## SWAP infidelity from a small Zeeman difference

### Problem

A Si-MOS double quantum dot holds one electron in each dot, in a static magnetic field $B$ = 0.2 T along $z$. The $g$-factors of the two electrons differ by $\Delta g=g_1-g_2$ = 0.001, and their mean is assumed to be $\bar g$ = 2. A square pulse raises the exchange energy from zero to $J$ at time $t=0$, with $J/h$ = 50 MHz, and returns it to zero at the time $t_p$ fixed by

$$
J\,t_p=\pi\hbar .
$$

Treat the pair in the following model. Each electron stays in one orbital and valley state, so that the state space is spanned by the four spin states $|{\uparrow\uparrow}\rangle$, $|{\uparrow\downarrow}\rangle$, $|{\downarrow\uparrow}\rangle$, $|{\downarrow\downarrow}\rangle$, taken in this order. The exchange is isotropic, both spins are quantised along $z$, the $g$-factors do not change during the pulse, and there is no noise or relaxation. During the pulse the Hamiltonian is

$$
H=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+E_1S_{1z}+E_2S_{2z},\qquad E_k=g_k\mu_BB, \tag{1}
$$

where $\mathbf S_k=\boldsymbol\sigma_k/2$ is the dimensionless spin of electron $k$. Define the mean Zeeman energy, the Zeeman difference and the ratio of this difference to the exchange by

$$
\bar E=\tfrac12(E_1+E_2),\qquad D=E_1-E_2,\qquad x=\frac DJ .
$$

Thus $D/h$ is the full difference between the two spin resonance frequencies at $J=0$. Unless stated otherwise, gates are referred to the frame in which both spins rotate about $z$ at the mean angular frequency $\bar E/\hbar$.

The target is the SWAP gate $P$, defined by $P|a\rangle|b\rangle=|b\rangle|a\rangle$. The average gate infidelity of a unitary $U$ with respect to $P$ is

$$
r=1-\int d\psi\,\bigl|\langle\psi|P^\dagger U|\psi\rangle\bigr|^2, \tag{2}
$$

where $d\psi$ is the normalised, unitarily invariant measure on the pure states of the two spins, entangled states included.

**(a)** Show that the pulse produces SWAP when $D=0$. Evaluate $t_p$, $D$ and $x$ for the given pair.

**(b)** Find the propagator for arbitrary $D$.

**(c)** Derive $r$ in closed form and to leading order in $x$, and evaluate both.

**(d)** Find the largest infidelity for a single input state.

**(e)** Determine how much can be gained by changing the pulse length and adding ideal $z$ rotations before and after the pulse. Find the infidelity if each spin is instead referred to its own rotating frame and no rotations are added.

**(f)** Find the infidelity of two pulses applied without a gap, with respect to the identity.

**(g)** Find the exchange needed at the given field, and the field allowed at the given exchange, for an infidelity of at most $r_*$ = 0.0001.

### Solution

#### (a) The ideal gate and the scales

The product $\mathbf S_1\cdot\mathbf S_2$ has the eigenvalue $1/4$ on the three triplet states and $-3/4$ on the singlet. The operator $P$ has the eigenvalue $+1$ on the triplets, which are symmetric, and $-1$ on the singlet, which is antisymmetric. Comparison of the eigenvalues gives

$$
\mathbf S_1\cdot\mathbf S_2-\tfrac14=\tfrac12(P-1),\qquad P^\dagger=P,\qquad P^2=1 .
$$

With $E_1=\bar E+D/2$ and $E_2=\bar E-D/2$, the Hamiltonian (1) becomes

$$
H=\frac J2(P-1)+\frac D2\,(S_{1z}-S_{2z})+\bar E\,(S_{1z}+S_{2z}).
$$

The total spin component $S_{1z}+S_{2z}$ commutes with each of the three terms. The transformation to the rotating frame,

$$
|\psi\rangle=e^{\,i\bar Et\,(S_{1z}+S_{2z})/\hbar}\,|\psi_{\rm lab}\rangle ,
$$

therefore removes the last term and leaves the other two unchanged, without any approximation:

$$
H_{\rm rot}=\frac J2(P-1)+\frac D2\,(S_{1z}-S_{2z}). \tag{3}
$$

The frame rotates at $\bar E/h=\bar g\mu_BB/h$ = 5.60 GHz. Since $\bar E$ is absent from Eq. (3), none of the infidelities below depends on the assumed $\bar g$.

For $D=0$ the triplets have energy zero and the singlet has energy $-J$. In a time $t$ the triplets are unchanged and the singlet acquires the factor $e^{iJt/\hbar}$. At $t=t_p$ this factor is $e^{i\pi}=-1$, so the propagator has the same eigenvectors and eigenvalues as $P$ and is equal to it.

The data give the pulse length

$t_p=\pi\hbar/J=1/(2J/h)$ = 1/(2 × 50 MHz) = 10 ns,

the Zeeman difference

$D/h=\Delta g\,(\mu_B/h)\,B$ = 0.001 × 13.996 GHz/T × 0.2 T = 2.799 MHz,

and the ratio

$x=D/J$ = (2.799 MHz)/(50 MHz) = 0.05598.

In energy units, $J$ = 2.07 × 10⁻⁷ eV and $D$ = 1.16 × 10⁻⁸ eV.

#### (b) The propagator

Both terms of Eq. (3) annihilate $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$, so these two states do not evolve in the rotating frame. The antiparallel states $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ form a closed two-level system. Describe it as a pseudospin with Pauli matrices $\tau_x,\tau_y,\tau_z$, where $\tau_z=+1$ for $|{\uparrow\downarrow}\rangle$ and $\tau_z=-1$ for $|{\downarrow\uparrow}\rangle$. In this block, marked by the subscript $a$, $P$ acts as $\tau_x$ and $S_{1z}-S_{2z}$ acts as $\tau_z$. Hence

$$
H_a=-\frac J2+\frac J2\,\tau_x+\frac D2\,\tau_z=-\frac J2+\frac\Omega2\,\mathbf n\cdot\boldsymbol\tau ,
$$

with

$$
\Omega=\sqrt{J^2+D^2}=J\sqrt{1+x^2},\qquad \mathbf n=\frac{(1,\,0,\,x)}{\sqrt{1+x^2}} .
$$

Because $(\mathbf n\cdot\boldsymbol\tau)^2=1$, the even and odd powers in the exponential series sum to a cosine and a sine:

$$
U_a(t)=e^{-iH_at/\hbar}=e^{iJt/2\hbar}\left(\cos\theta-i\sin\theta\;\mathbf n\cdot\boldsymbol\tau\right),\qquad \theta=\frac{\Omega t}{2\hbar}. \tag{4}
$$

Apart from the phase in front, this is a rotation of the pseudospin through the angle $2\theta$ about $\mathbf n$. At $t=t_p$ the phase factor is $e^{i\pi/2}=i$. Introduce

$$
\theta_p=\frac\pi2\sqrt{1+x^2},\qquad s=\frac{\sin\theta_p}{\sqrt{1+x^2}} . \tag{5}
$$

Then $U_a(t_p)=i\cos\theta_p+s\,(\tau_x+x\tau_z)$, and the full gate is

$$
U=\begin{pmatrix}1&0&0&0\\0&sx+i\cos\theta_p&s&0\\0&s&-sx+i\cos\theta_p&0\\0&0&0&1\end{pmatrix}. \tag{6}
$$

The real number $s$ is the amplitude for exchanging two antiparallel spins. The columns are normalised because $s^2(1+x^2)+\cos^2\theta_p=1$. At $x=0$ one has $s=1$ and $\cos\theta_p=0$, which returns $U=P$.

The Zeeman difference changes the ideal rotation, through $\pi$ about the pseudospin $x$ axis, in two ways. It tilts the axis towards $z$ by $\arctan x$ = 0.0559 rad, an angle of first order in $x$. It also raises the precession frequency to $\Omega/h$ = 50.078 MHz, so that the rotation angle exceeds $\pi$ by $2\theta_p-\pi$ = 0.00492 rad. This excess equals $\pi x^2/2+O(x^4)$ and is of second order.

#### (c) The average gate infidelity

Let $V=P^\dagger U$ be the error operator, which is the identity for a perfect gate. To carry out the average in Eq. (2) for a state space of dimension $d$, write the integrand as a trace over two copies of that space:

$$
\bigl|\langle\psi|V|\psi\rangle\bigr|^2=\operatorname{Tr}\left[(V\otimes V^\dagger)\,\bigl(|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi|\bigr)\right].
$$

The average is then determined by the operator

$$
M=\int d\psi\;|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi| .
$$

This operator has unit trace and is supported on the symmetric subspace of the two copies. By the invariance of the measure it commutes with $W\otimes W$ for every unitary $W$. The symmetric subspace carries an irreducible representation of the unitary group, so Schur's lemma makes $M$ proportional to the projector on it. The projector is $(1+X)/2$, where $X$ interchanges the two copies, and its trace is $d(d+1)/2$. Therefore

$$
M=\frac{1+X}{d(d+1)} .
$$

For any two operators, $\operatorname{Tr}(A\otimes C)=\operatorname{Tr}A\,\operatorname{Tr}C$ and $\operatorname{Tr}[(A\otimes C)X]=\operatorname{Tr}(AC)$. With $VV^\dagger=1$ these identities give

$$
\int d\psi\,\bigl|\langle\psi|V|\psi\rangle\bigr|^2=\frac{|\operatorname{Tr}V|^2+d}{d(d+1)} .
$$

For two spins $d=4$, and the infidelity is

$$
r=\frac{16-|\operatorname{Tr}V|^2}{20}. \tag{7}
$$

Multiplication by $P^\dagger=P$ interchanges the second and third rows of the matrix (6). The diagonal of $V$ is therefore $(1,s,s,1)$, and $\operatorname{Tr}V=2+2s$. Equation (7) gives the closed form

$$
r=\frac{4-(1+s)^2}{5}=\frac{(1-s)(3+s)}{5}, \tag{8}
$$

which holds within the model for every $x$. It is even in $x$, so it does not matter which dot has the larger $g$-factor.

For $|x|\ll1$ expand the two factors of $s$ separately. The factor due to the tilt of the axis is

$$
\frac1{\sqrt{1+x^2}}=1-\frac{x^2}{2}+\frac{3x^4}{8}+O(x^6).
$$

The factor due to the excess angle follows from $\theta_p=\pi/2+\pi x^2/4+O(x^4)$:

$$
\sin\theta_p=1-\frac{\pi^2x^4}{32}+O(x^6).
$$

Their product gives

$$
1-s=\frac{x^2}{2}-\left(\frac38-\frac{\pi^2}{32}\right)x^4+O(x^6).
$$

Writing Eq. (8) as $r=\tfrac45(1-s)-\tfrac15(1-s)^2$ and collecting powers, we find

$$
r=\frac25\,x^2-\frac{14-\pi^2}{40}\,x^4+O(x^6). \tag{9}
$$

To leading order in $D/J$, the square pulse thus implements SWAP with the average gate infidelity

$$
\boxed{\,r\simeq\frac25\left(\frac DJ\right)^2=\frac25\left(\frac{\Delta g\,\mu_BB}{J}\right)^2\,} \tag{10}
$$

The whole of this term comes from the tilt of the axis, since the excess angle first enters at order $x^4$.

For the given pair, Eq. (10) yields

$r\simeq\tfrac25$ × [(2.799 MHz)/(50 MHz)]² = 0.001254.

Equations (5) and (8) give $1-s$ = 0.001567 and $r$ = 0.001253, which corresponds to an average gate fidelity of 99.875 %. The fourth-order term of Eq. (9) lowers the leading estimate by 1.01 × 10⁻⁶, and Eq. (10) exceeds the closed form by 0.081 % of the latter.

#### (d) The worst input state

The error operator is the identity on the parallel states. On the antiparallel states, with $\tau_x\tau_z=-i\tau_y$, it is

$$
V_a=\tau_xU_a(t_p)=s+i\cos\theta_p\,\tau_x-i\,sx\,\tau_y . \tag{11}
$$

To first order in $x$ this is $1-ix\tau_y$, a rotation of the pseudospin about its $y$ axis through $2x$, twice the tilt angle.

Consider a normalised state with weight $w$ in the antiparallel block and $1-w$ in the parallel states. The expectation values of $\tau_x$ and $\tau_y$ are real, so the last two terms of Eq. (11) contribute to the imaginary part of $\langle\psi|V|\psi\rangle$. The real part is

$$
\operatorname{Re}\langle\psi|V|\psi\rangle=(1-w)+ws\ \ge\ s ,
$$

where the inequality follows from $s\le1$ and $w\le1$. For $|x|<\sqrt3$ the angle $\theta_p$ is less than $\pi$ and $s$ is positive. In this range the fidelity of every input state is at least $s^2$. The states $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$ reach the bound, because they have $w=1$ and $\langle\tau_x\rangle=\langle\tau_y\rangle=0$. The largest infidelity is therefore

$$
r_{\max}=1-s^2=x^2+O(x^4). \tag{12}
$$

By Eq. (6), this is the probability that a pair prepared in $|{\uparrow\downarrow}\rangle$ is still found in $|{\uparrow\downarrow}\rangle$ after the pulse. For the given pair $r_{\max}$ = 0.00313. To leading order it is $5/2$ times the average infidelity.

Of the four basis states, two have zero infidelity and two have $r_{\max}$. Their mean is $r_{\max}/2$ = 0.00157, which to leading order is $5/4$ times the average (2) over all pure states.

#### (e) Pulse length, $z$ rotations and the choice of frame

Let the square pulse have any length $t$, at the same $J$ and $D$, and let it be preceded and followed by arbitrary $z$ rotations of the individual spins. The gate is then $U'=Z_{\rm out}\,U(t)\,Z_{\rm in}$, where $Z_{\rm in}$ and $Z_{\rm out}$ are diagonal unitary matrices. They change the phases of the matrix elements of $U(t)$ and leave the moduli unchanged.

The trace $\operatorname{Tr}(P^\dagger U')$ is the sum of four elements of $U'$: the two diagonal elements of the parallel states and the two off-diagonal elements of the antiparallel block. The first two have modulus 1. By Eq. (4), the other two have modulus $(J/\Omega)|\sin\theta|$. The triangle inequality gives

$$
\bigl|\operatorname{Tr}(P^\dagger U')\bigr|\le2+2s_0,\qquad s_0=\frac J\Omega=\frac1{\sqrt{1+x^2}} .
$$

Inserting this in Eq. (7), we obtain a lower bound on the infidelity $r'$ of all such gates:

$$
r'\ \ge\ r_{\rm low}=\frac{(1-s_0)(3+s_0)}{5}=\frac25\,x^2-\frac7{20}\,x^4+O(x^6). \tag{13}
$$

The bound has the same leading term as Eq. (9). The reason is that a rotation about a tilted axis, through whatever angle, transfers $|{\uparrow\downarrow}\rangle$ to $|{\downarrow\uparrow}\rangle$ with a probability of at most $s_0^2$, and $z$ rotations do not change this probability. The possible gain is limited to

$$
r-r_{\rm low}=\frac{\pi^2}{40}\,x^4+O(x^6).
$$

For the given pair $r_{\rm low}$ = 0.001250. Retiming and $z$ rotations together can remove no more than 2.41 × 10⁻⁶, or 0.19 % of the infidelity.

An uncompensated $z$ rotation can raise the infidelity at leading order. Refer each spin to a frame rotating at its own angular frequency $E_k/\hbar$, and let these frames coincide with the common frame at $t=0$. The gate becomes

$$
U_{\rm own}=e^{\,iDt_p(S_{1z}-S_{2z})/2\hbar}\,U .
$$

Since $Dt_p/2\hbar=\pi x/2$, the two off-diagonal elements of Eq. (6) become $s\,e^{\pm i\pi x/2}$, and the trace of the error operator becomes $2+2s\cos(\pi x/2)$. Equation (8) then applies with $s$ replaced by $s\cos(\pi x/2)=1-(1+\pi^2/4)\,x^2/2+O(x^4)$, so that

$$
r_{\rm own}=\frac25\left(1+\frac{\pi^2}{4}\right)x^2+O(x^4). \tag{14}
$$

The closed form gives $r_{\rm own}$ = 0.00433, which is 3.46 times the result of part (c). Opposite $z$ rotations of the two spins, each through $\pi x/2$ = 0.0879 rad, undo the extra factor and restore Eq. (6). The coefficient $2/5$ therefore belongs to the common rotating frame, or to the individual frames with this correction included.

#### (f) Two pulses without a gap

Two consecutive pulses form one pulse of length $2t_p$, and the target is $P^2=1$. In Eq. (4) the phase factor is now $e^{i\pi}=-1$ and $\theta=2\theta_p$. The error operator is $U^2$ itself, with

$$
\operatorname{Tr}U^2=2-2\cos2\theta_p=4\sin^2\theta_p .
$$

Equation (7) and the expansion of $\sin\theta_p$ from part (c) give

$$
r_2=\frac45\left(1-\sin^4\theta_p\right)=\frac{\pi^2}{10}\,x^4+O(x^6). \tag{15}
$$

There is no term in $x^2$. A rotation through $2\pi$ is the same operator for every axis, so the tilt drops out and the excess angle remains. For the given pair $r_2$ = 9.68 × 10⁻⁶, smaller than the infidelity of a single pulse by a factor of 129. The errors of the two pulses therefore do not add, and the single-pulse infidelity cannot be obtained by halving $r_2$.

#### (g) Exchange and field for a given infidelity

As $x$ grows from $0$ to $\sqrt3$, the angle $\theta_p$ runs from $\pi/2$ to $\pi$. Both factors of $s$ in Eq. (5) decrease and stay non-negative, so $r$ in Eq. (8) increases monotonically. In this range the requirement $r\le r_*$ is equivalent to an upper limit on $x$. To leading order, Eq. (10) gives

$$
\frac{\Delta g\,\mu_BB}{J}\le x_*=\sqrt{\frac{5r_*}{2}} , \tag{16}
$$

and for the stated target $x_*$ = 0.01581. At the given field the exchange must satisfy

$J/h\ge(D/h)/x_*$ = (2.799 MHz)/0.01581 = 177 MHz,

which corresponds to a pulse no longer than 2.82 ns. At the given exchange the field must satisfy

$B\le x_*(J/h)/(\Delta g\,\mu_B/h)$ = 0.01581 × 50 MHz/(14.00 MHz/T) = 0.0565 T.

Solving the closed form (8) numerically for $r=r_*$ raises $x_*$ by the fraction 3.2 × 10⁻⁵ of its leading-order value.

The single-pulse infidelity $r$ of Eq. (8) falls along a nearly straight line of slope $-2$ when plotted against $J/h$ on logarithmic axes, at fixed $B$ = 0.2 T and $\Delta g$ = 0.001, and crosses the target $r_*$ at 177 MHz. At large $J$ the curve for the individual frames without correcting rotations, $r_{\rm own}$, runs parallel to it, higher by the factor $1+\pi^2/4$ = 3.47. The infidelity $r_2$ of two pulses with respect to the identity lies below both and falls with slope $-4$, because the tilt of the axis drops out.

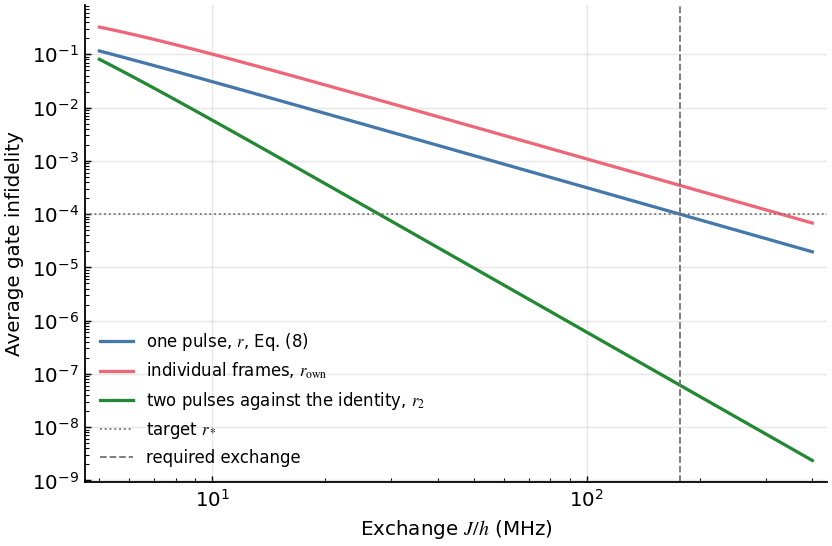

The table gives the pulse length and the infidelity for several exchange strengths, at $B$ = 0.2 T and $\Delta g$ = 0.001.

| $J/h$ (MHz) | $t_p$ (ns) | $x=D/J$ | $r$ from Eq. (10) | $r$ from Eq. (8) |
|---|---|---|---|---|
| 10 | 50 | 0.280 | 0.03134 | 0.03072 |
| 25 | 20 | 0.112 | 0.005015 | 0.004999 |
| 50 | 10 | 0.0560 | 0.001254 | 0.001253 |
| 100 | 5 | 0.0280 | 3.134 × 10⁻⁴ | 3.134 × 10⁻⁴ |
| 200 | 2.50 | 0.0140 | 7.836 × 10⁻⁵ | 7.835 × 10⁻⁵ |

To leading order, doubling $J$ or halving $\Delta g\,B$ divides the infidelity by four. The given pair, with $r$ = 0.00125, misses the target, and meeting it requires the ratio $J/(\Delta g\,B)$ to be raised by a factor of 3.54.